Energy reach of a trap measurement on oxidised 4H-SiC

Setting and premises
I fill the interface traps, switch to depletion at 100 K and count the electrons emitted within t = 1 ms. E is the trap depth below the conduction band edge. Each trap holds one electron, degeneracy factors are 1, and recapture is left out. The emission rate is

r(E) = ν exp(−E/kT), ν = σ v N_c.

My model assumes σ = 10⁻¹⁵ cm², v = 10⁷ cm/s and N_c = 3 × 10¹⁸ cm⁻³ at this temperature. It also assumes a uniform density D = 10¹² cm⁻² eV⁻¹ of filled traps from E = 0 down to E_m = 0.6 eV.

WRONG ATTEMPT (the conclusion is false)
1. A trap has mean emission time 1/r. Setting this equal to t gives the reach E_t = kT ln(νt) = 0.148 eV.
2. The model's count after 1 ms is n = 1.53 × 10¹¹ cm⁻².
3. Traps much deeper than E_t give no signal, so there are none.
4. The interface therefore holds 1.53 × 10¹¹ cm⁻² traps in total.

Symptom
I refill the same traps and wait 1 s instead. The count becomes 2.13 × 10¹¹ cm⁻². By line 4 the interface would have gained traps because I waited longer. But the trap inventory is fixed, so line 4 can't stand.

Faulty line
Line 3. Silence during t has two readings: no trap, or a trap that still holds its electron.

Mended derivation
The occupation f of a trap filled at time zero obeys df/dt = −r f, so f = exp(−rt). At E = E_t the emitted fraction is 1 − exp(−1). The reach is thus a convention for a gradual edge, and it says nothing about whether deeper traps exist.

Which traps still hold their electron when the count ends? The plot shows the occupation f against the depth E at 100 K and the assumed ν, after waits of 1 ms and 1 s, with the reach E_t marked for each. The longer wait moves the gradual edge deeper, but the traps well beyond it stay filled all the way to E_m.

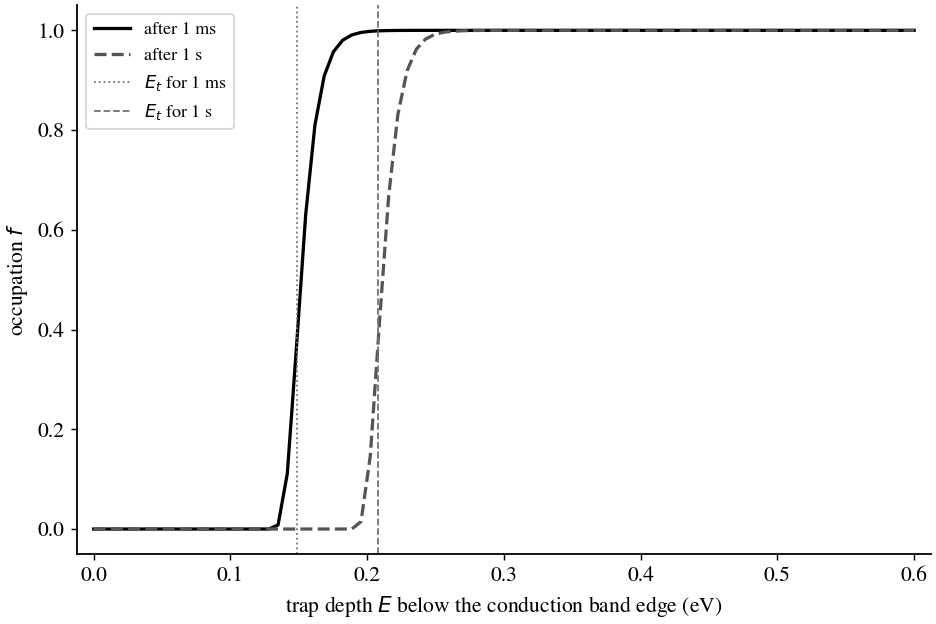

The count is

n(t) = D ∫ (1 − f) dE, from E = 0 to E_m.

With x = rt, dE = −kT dx/x, so

n(t) = D kT ∫ (1 − exp(−x))/x dx, from x = νt exp(−E_m/kT) to νt.

For νt ≫ 1 and νt exp(−E_m/kT) ≪ 1, I replace the lower limit by 0 and split the integral at x = 1. The part 1/x above 1 gives ln(νt). The remaining terms are

∫₀¹ (1 − exp(−x))/x dx − ∫₁^∞ exp(−x)/x dx = γ,

Euler's constant. Hence

n(t) = D kT [ln(νt) + γ].

This gives both counts above. Between the two waits the count grows by D kT ln(t₂/t₁), which is the symptom. The true inventory is D E_m, and the traps still filled number D E_m − n(t).

Size of the error
The model interface holds 6.00 × 10¹¹ cm⁻² traps. The wrong attempt misses 4.47 × 10¹¹ cm⁻², or 74.4 % of them.

The same reading at room temperature
I keep σ and scale v ∝ T^(1/2) and N_c ∝ T^(3/2), so ν ∝ T². At 300 K and 1 ms the reach is 0.502 eV. With the compiled 4H-SiC gap of 3.26 eV (Daiki Deguchi 2016, temperature not stated, taken here for 300 K), a midgap trap has a mean emission time of 8.94 × 10¹⁵ s. In this model it appears frozen: present, filled and silent.